# At what size does a sparse density-matrix method beat diagonalisation?

## Question

I want to estimate whether a linear-scaling density-matrix method pays off for a long polyethylene chain. The matrices are cut off at a distance $R$, and the work consists of sparse matrix products. I have seen the cost of one product written as $2Nm^2$ flops, with $m=\frac{4\pi}{3}R^3nb$ nonzeros per row, and sometimes with an extra factor $15/32$.

Where do these factors come from? How do they give the size at which the method overtakes $O(N^3)$ diagonalisation, and what has to be changed for a chain?

## Answer

Both factors come from counting triples of sites: $2Nm^2$ from those whose two outer sites lie within the cutoff of the middle one, and $15/32$ from the fraction of these in which the outer two also lie within the cutoff of each other. The forms you quote belong to a system that extends in three dimensions. For a chain, the volume $\frac{4\pi}{3}R^3$ becomes the length $2R$, and $15/32$ becomes $3/4$. I derive the count and the crossover for $d=1,2,3$ together, then repeat the count for a discrete chain with ends and put in numbers.

### 1. Premises and conventions

**P1. System.** There are $M$ identical sites, each an atom or a group of atoms. Each site carries $b$ real orthonormal basis functions, so the matrices have dimension $N=bM$. The system extends in $d$ directions, and distances are measured along these directions. The number of sites per unit length, area or volume is $n$. The sites fill a periodic box with all edges equal to $L$, so $N=nbL^d$.

**P2. Cutoff.** A matrix element is stored if its two sites are at most $R$ apart, using the nearest periodic image, and is zero otherwise. The Hamiltonian $H$ has this pattern. Both factors of every product have it, because each result is cut back to it before being used again. The cutoff is prescribed, independent of $N$, and satisfies $L>3R$.

**P3. Uniform density.** A sum over sites is replaced by the integral $n\int d^dr$.

**P4. Flops.** One multiplication or one addition is one flop. Each term of a matrix product is formed by one multiplication and added to an accumulator that starts at zero, so it costs two flops. Every stored element is treated as nonzero, and no use is made of matrix symmetry.

**P5. Times.** Diagonalising $H$ and building the density matrix from its eigenvectors takes $cN^3$ flops, executed at a rate $\nu$. The time of the sparse route is the flop count of its products divided by a rate $\eta\nu$. The relative flop efficiency $\eta$ thus absorbs index handling, memory traffic and matrix additions. The constants $c$, $\eta$ and $\nu$ are taken to be independent of $N$ and $R$.

**P6. Spectrum.** Every eigenvalue $\varepsilon$ of $H$ satisfies $E_g/2\le|\varepsilon-\mu|\le E_w$. Here $\mu$ is the chemical potential, $E_g>0$ is the width of a gap centred on $\mu$, and $E_w$ bounds the half-width of the spectrum. Both $E_g$ and $E_w$ are independent of $N$. The density matrix $P$ is the projector on the eigenvectors with $\varepsilon<\mu$.

Section 6 replaces P3 and the periodic box by an explicit chain.

### 2. The number of products does not grow with $N$

Linear scaling needs a number of products $n_{\rm mult}$ that is independent of the size. To obtain such a number, take McWeeny's purification,

$$
X_0=\tfrac12 I+\frac{\mu I-H}{2E_w},\qquad X_{q+1}=3X_q^2-2X_q^3 ,
$$

with $I$ the unit matrix. Each step takes two products, $X_qX_q$ and $X_q^2X_q$.

Consider first the iteration without any cut. Each $X_q$ is then a polynomial in $H$ and shares its eigenvectors. Write an eigenvalue of $X_q$ as $(1+y)/2$. At the start $y=(\mu-\varepsilon)/E_w$, so by P6 the value of $|y|$ lies between $y_0=E_g/(2E_w)$ and 1. Substituting $(1+y)/2$ into the cubic shows that one step maps $y$ to

$$
g(y)=\tfrac12\,(3y-y^3).
$$

This function is odd and has $g(1)=1$. On $0<y<1$ it satisfies

$$
g'(y)=\tfrac32(1-y^2)>0,\qquad g(y)-y=\tfrac12\,y(1-y^2)>0 .
$$

A positive $y$ therefore rises towards the fixed point $1$, and a negative $y$ falls towards $-1$. The eigenvalues of $X_q$ tend to 1 for occupied states and to 0 for empty states, so $X_q\to P$.

Because $g$ is increasing, it preserves the order of the values $|y|$, and the sequence that starts at $y_0$ bounds all the others from below. After $q$ steps every eigenvalue is thus within

$$
\delta_q=\tfrac12(1-y_q),\qquad y_{q+1}=g(y_q),\tag{1}
$$

of its limit. If $Q$ is the first $q$ for which $\delta_q$ is at most a tolerance $\tau$, then $n_{\rm mult}=2Q$. This number is fixed by $E_g/E_w$ and $\tau$, neither of which contains $N$.

As a further premise, the iteration with the cutoff is run for this same number of products. What follows compares running times at prescribed $R$ and $n_{\rm mult}$.

### 3. Cost of a full sparse product

A ball of radius $R$ in $d$ dimensions has the volume

$$
V=v_dR^d,\qquad v_1=2,\quad v_2=\pi,\quad v_3=\frac{4\pi}{3}.
$$

By P3 it contains $nV$ sites, each with $b$ functions. The number of stored elements per row is therefore

$$
m=v_dR^d\,n\,b ,\tag{2}
$$

which for $d=3$ is your $\frac{4\pi}{3}R^3nb$.

Divide the matrices into $b\times b$ blocks labelled by sites. The product $C=AB$ reads

$$
C_{ij}=\sum_k A_{ik}B_{kj}.
$$

One block product has $b^2$ elements with $b$ terms each, so by P4 it costs $2b^3$ flops. If $T$ is the number of ordered triples $(i,k,j)$ that are processed, the whole product costs

$$
F=2b^3T.\tag{3}
$$

A triple contributes when both $A_{ik}$ and $B_{kj}$ are stored. There are $M$ choices of $i$. For each of them there are $nV$ sites $k$ within $R$ of $i$, and for each $k$ there are $nV$ sites $j$ within $R$ of $k$. Hence $T_{\rm full}=M(nV)^2$, and

$$
F_{\rm full}=2b^3M(nV)^2=2\,(bM)\,(nVb)^2=2Nm^2 .\tag{4}
$$

Since $m$ does not depend on $N$, this cost is linear in $N$.

### 4. Cost when the result is cut at $R$

The count (4) includes pairs $i,j$ that are up to $2R$ apart. By P2 the blocks beyond $R$ are discarded afterwards, so leaving them uncomputed gives the same stored matrix with fewer flops. The triples that remain are those in which all three distances are at most $R$.

Fix $i$ and $j$ at a separation $s\le R$. The intermediate site $k$ must lie within $R$ of both, that is, in the overlap of two balls whose centres are $s$ apart. Any other periodic image of $j$ is at least $L-s>2R$ from $i$, so its ball does not meet the ball around $i$. This is where the condition $L>3R$ enters.

Call the overlap volume $\Omega_d(s)$. The block $C_{ij}$ then receives $n\Omega_d(s)$ block products. The number of sites $j$ in a shell between $s$ and $s+ds$ is $n\,d\,v_ds^{d-1}ds$, so

$$
T_{\rm cut}=Mn^2\int_0^R \Omega_d(s)\,d\,v_d\,s^{d-1}\,ds .
$$

Divide by $T_{\rm full}=Mn^2V^2$ and set $x=s/R$ and $\omega_d(x)=\Omega_d/V$. The fraction of the work that remains is

$$
f_d=\frac{T_{\rm cut}}{T_{\rm full}}=d\int_0^1 x^{d-1}\,\omega_d(x)\,dx .\tag{5}
$$

Both $R$ and $n$ have dropped out, so $f_d$ is a pure number for each dimension.

To find the overlap, cut it at the plane halfway between the two centres. This gives two equal caps. Each consists of the part of a ball with $s/2\le z\le R$, where $z$ is measured from that ball's centre towards the other centre.

**One dimension.** Each cap is a segment of length $R-s/2$. Thus $\Omega_1=2R-s$ and $\omega_1=1-x/2$, and

$$
f_1=\int_0^1\left(1-\frac x2\right)dx=\frac34 .
$$

**Two dimensions.** The slice at $z$ is a chord of length $2\sqrt{R^2-z^2}$. Integrating over both caps and dividing by $\pi R^2$ gives

$$
\omega_2=\frac{4}{\pi R^2}\int_{s/2}^R\sqrt{R^2-z^2}\,dz=\frac1\pi\left[2\arccos\frac x2-\frac x2\sqrt{4-x^2}\right].
$$

Differentiating with respect to the lower limit gives $\omega_2'=-\sqrt{4-x^2}/\pi$. Integration of (5) by parts then yields

$$
f_2=\omega_2(1)+\frac1\pi\int_0^1x^2\sqrt{4-x^2}\,dx .
$$

The first term is $\frac23-\frac{\sqrt3}{2\pi}$. With $x=2\sin\varphi$, the remaining integral becomes $4\int_0^{\pi/6}\sin^2 2\varphi\,d\varphi=\frac\pi3-\frac{\sqrt3}{4}$. Together,

$$
f_2=1-\frac{3\sqrt3}{4\pi},
$$

which is 0.587.

**Three dimensions.** The slice at $z$ is a disc of area $\pi(R^2-z^2)$, so

$$
\Omega_3=2\pi\int_{s/2}^R(R^2-z^2)\,dz=2\pi\left(\frac{2R^3}{3}-\frac{R^2s}{2}+\frac{s^3}{24}\right).
$$

Division by $\frac{4\pi}{3}R^3$ gives $\omega_3=1-\frac34x+\frac1{16}x^3$, and (5) becomes

$$
f_3=3\int_0^1\left(x^2-\frac34x^3+\frac1{16}x^5\right)dx=1-\frac9{16}+\frac1{32}=\frac{15}{32}.
$$

This is the factor you asked about. The ball of radius $R$ is the fraction $2^{-d}$ of the ball of radius $2R$ that a full product reaches, yet $f_d>2^{-d}$ in each case. The reason is that $\Omega_d(s)$ decreases with $s$: the blocks that are kept have more terms than the blocks that are dropped.

The two ways of multiplying are summarised by

$$
F=2fNm^2,\tag{6}
$$

where $f=1$ if the full product is formed and then cut, and $f=f_d$ if the blocks beyond $R$ are skipped.

### 5. The crossover and its dependence on $R$

By P5 and (6), the times of the sparse and the dense route are

$$
t_S=\frac{2f\,n_{\rm mult}\,Nm^2}{\eta\nu},\qquad t_D=\frac{cN^3}{\nu}.
$$

The sparse route is faster when $t_S<t_D$. Multiplying this inequality by the positive quantity $\nu/(cN)$ gives $N^2>2fn_{\rm mult}m^2/(c\eta)$, and taking the square root gives

$$
\boxed{\,N>N_\times=m\sqrt{\frac{2f\,n_{\rm mult}}{c\,\eta}}\,}\tag{7}
$$

For full products this is $N>m\sqrt{2n_{\rm mult}/(c\eta)}$. Four consequences follow.

**Speed-up.** The ratio of the times is $t_D/t_S=(N/N_\times)^2$. A system ten times the crossover size is treated a hundred times faster by the sparse route.

**Dependence on the cutoff.** Insert (2) into (6) and (7), holding $n$, $b$ and $n_{\rm mult}$ fixed:

$$
\frac FN=2f\,(v_dnb)^2R^{2d},\qquad N_\times=v_dnb\,R^d\sqrt{\frac{2f\,n_{\rm mult}}{c\,\eta}} .\tag{8}
$$

The cost per basis function grows as $R^{2d}$ and the crossover as $R^d$. Doubling $R$ multiplies them by 4 and 2 in a chain, by 16 and 4 in a sheet, and by 64 and 8 in a bulk system.

**Dependence on the other parameters.** The number of products and the efficiency enter $N_\times$ through a square root. So does $f$: at equal $\eta$, skipping the distant blocks multiplies $N_\times$ by $\sqrt{f_d}$, which is 0.866, 0.766 and 0.685 for $d=1,2,3$. The crossover in sites, $M_\times=N_\times/b$, does not contain $b$, because at fixed $M$ both times are proportional to $b^3$.

**Range.** Putting $N_\times=nbL_\times^d$ into (8) gives the box edge at the crossover,

$$
\left(\frac{L_\times}{R}\right)^d=v_d\sqrt{\frac{2f\,n_{\rm mult}}{c\,\eta}} .
$$

The crossing lies in the range allowed by P2 when the right-hand side exceeds $3^d$. Otherwise every box with $L>3R$ already has $N>N_\times$, and the sparse route is faster throughout that range.

### 6. A discrete chain, with and without ends

For a chain the triples can be counted without P3. Place the sites on a line with spacing $a$, so that $n=1/a$. Each site is coupled to $w=\lfloor R/a\rfloor$ neighbours on either side, and a row away from any end holds

$$
m=b\,(2w+1)
$$

elements.

**Periodic chain.** Take a ring of $M>3w$ sites, which is the discrete form of $L>3R$. A full product has $T_{\rm full}=M(2w+1)^2$, so (4) holds unchanged.

For the cut product, let $j$ lie $p$ sites from $i$, with $|p|\le w$. The two ranges of $2w+1$ sites around $i$ and $j$ share $2w+1-|p|$ sites. The number of triples per site is therefore

$$
D=\sum_{p=-w}^{w}\bigl(2w+1-|p|\bigr)=(2w+1)^2-w(w+1)=3w^2+3w+1 .
$$

The fraction of the work that remains is

$$
f=\frac{D}{(2w+1)^2}=\frac34+\frac{1}{4(2w+1)^2},\tag{9}
$$

which tends to $f_1=3/4$ as $w\to\infty$. With this $f$ and $m=b(2w+1)$, equation (7) gives the crossover in sites,

$$
M_\times=\sqrt{\frac{2n_{\rm mult}D}{c\,\eta}} .\tag{10}
$$

**Open chain.** Now take $M>w$ sites with two free ends. Classify each triple by its span $\sigma$, the largest site index minus the smallest. All three distances are within the cutoff if and only if $\sigma\le w$.

There are $M$ triples with $\sigma=0$. For $\sigma\ge1$, a window of $\sigma+1$ consecutive sites can be placed in $M-\sigma$ positions. Of the $(\sigma+1)^3$ ordered triples in a window, we need those that contain both of its end sites. Subtract the $\sigma^3$ triples that miss the left end and the $\sigma^3$ that miss the right end, then add back those that miss both:

$$
(\sigma+1)^3-2\sigma^3+(\sigma-1)^3=6\sigma .
$$

Summing over the spans with the formulas for $\sum\sigma$ and $\sum\sigma^2$ gives

$$
T_{\rm open}=M+\sum_{\sigma=1}^{w}6\sigma(M-\sigma)=DM-w(w+1)(2w+1).
$$

The open chain thus costs as much as $M-\ell$ sites of a periodic one:

$$
F=2b^3D\,(M-\ell),\qquad \ell=\frac{w(w+1)(2w+1)}{D}.\tag{11}
$$

Setting $n_{\rm mult}F/\eta=c\,b^3M^3$ and using (10) gives the condition for equal times,

$$
M^3=M_\times^2\,(M-\ell).
$$

Substitute $M=(2M_\times/\sqrt3)\cos\theta$ and use $4\cos^3\theta-3\cos\theta=\cos3\theta$. The cubic becomes $\cos3\theta=-3\sqrt3\,\ell/(2M_\times)$. Provided $3\sqrt3\,\ell<2M_\times$, its largest root belongs to the smallest positive $\theta$:

$$
M_{\rm open}=\frac{2M_\times}{\sqrt3}\cos\left[\frac13\arccos\left(-\frac{3\sqrt3\,\ell}{2M_\times}\right)\right].\tag{12}
$$

Beyond this root $M^3$ exceeds $M_\times^2(M-\ell)$, so the sparse route is faster. At the root $M_{\rm open}^2=M_\times^2(1-\ell/M_{\rm open})$, which shows that the ends lower the crossover.

### 7. Numbers for a model polyethylene chain

Take one CH₂ unit as a site, measure distances along the chain axis, and leave out the atoms that cap the ends. All the following parameters are assumed, so the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Axial spacing $a$ of the CH₂ units | 0.13 nm |
| Functions per unit $b$ (four on C, one on each H) | 6 |
| Cutoff $R$ | 2 nm |
| Gap $E_g$ | 8 eV |
| Spectral half-width $E_w$ | 20 eV |
| Tolerance $\tau$ | 10⁻⁶ |
| Dense prefactor $c$ | 10 |
| Relative flop efficiency $\eta$ | 0.1 |

**Number of products.** The recursion (1) starts at $y_0$ = 0.20. The bound $\delta_q$ is 1.7 × 10⁻⁵ after 7 steps, still above the tolerance, and 8.8 × 10⁻¹⁰ after 8 steps, below it. Hence $n_{\rm mult}$ = 16.

**Cost of a product.** The cutoff reaches $w$ = 15 units on either side, so a row holds $m$ = 186 elements. There are $D$ = 721 triples per unit, and (9) gives $f$ = 0.7503. On the periodic chain, one product costs 4.15 × 10⁵ flops per unit in full and 3.11 × 10⁵ flops per unit when cut. The end correction in (11) is $\ell$ = 10.3 units.

**Crossover.** The different counts give:

| Count | Basis functions | CH₂ units |
|---|---|---|
| Periodic, full products: (7) with $f=1$ | 1052 | 175.4 |
| Uniform density, cut products: (8) with $f=3/4$ | 904 | 150.7 |
| Periodic, cut products: (10) | 911 | 151.9 |
| Open chain, cut products: (12) | 879 | 146.4 |

The periodic values satisfy $M>3w$, the uniform-density value satisfies $L>3R$, and the open chain satisfies $M>w$ and $3\sqrt3\,\ell<2M_\times$. Each entry therefore lies in the range of its formula.

Doubling the cutoff to 4.0 nm gives $w$ = 30. On the periodic chain this multiplies the cost of a cut product by 3.87 and the crossover by 1.97, compared with the factors 4 and 2 of the uniform-density law (8).

With the original cutoff, the open model chain is treated faster by sparse products from 147 CH₂ units on, a length of 19.1 nm. For a chain of 1000 units, the sparse route takes 4.93 × 10⁹ flops and diagonalisation takes 2.16 × 10¹². After allowing for the efficiency $\eta$, the sparse route is faster by a factor of 43.8.

Diagonalisation and the sparse route are compared in the plot through their running times, multiplied by the rate $\nu$, as functions of the chain length $M$ for the assumed parameters. The dense time grows as $M^3$ and the sparse times only linearly, so for the open chain with cut products and $R$ = 2 nm the curves cross at $M_{\rm open}$ = 146.4 units, and the sparse route gains steadily beyond it. Full products on a periodic chain move the crossing only to 175.4 units, whereas doubling the cutoff of the open chain moves it to about twice the length.

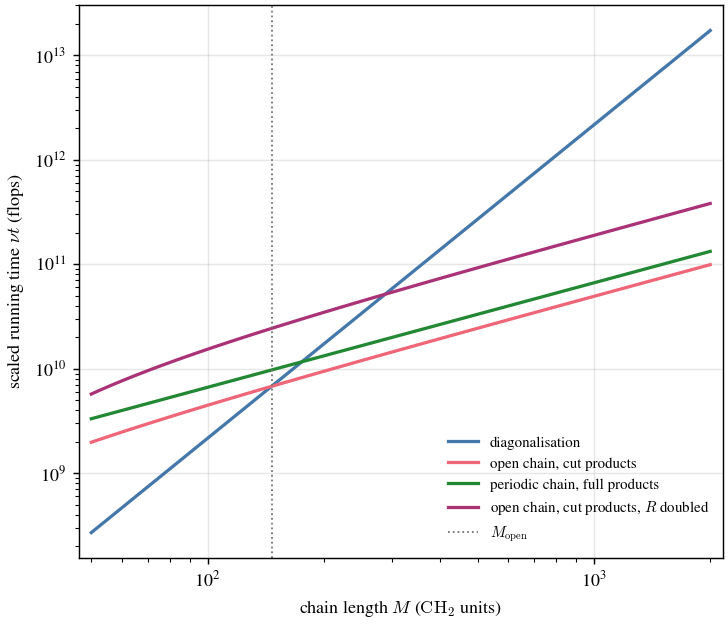

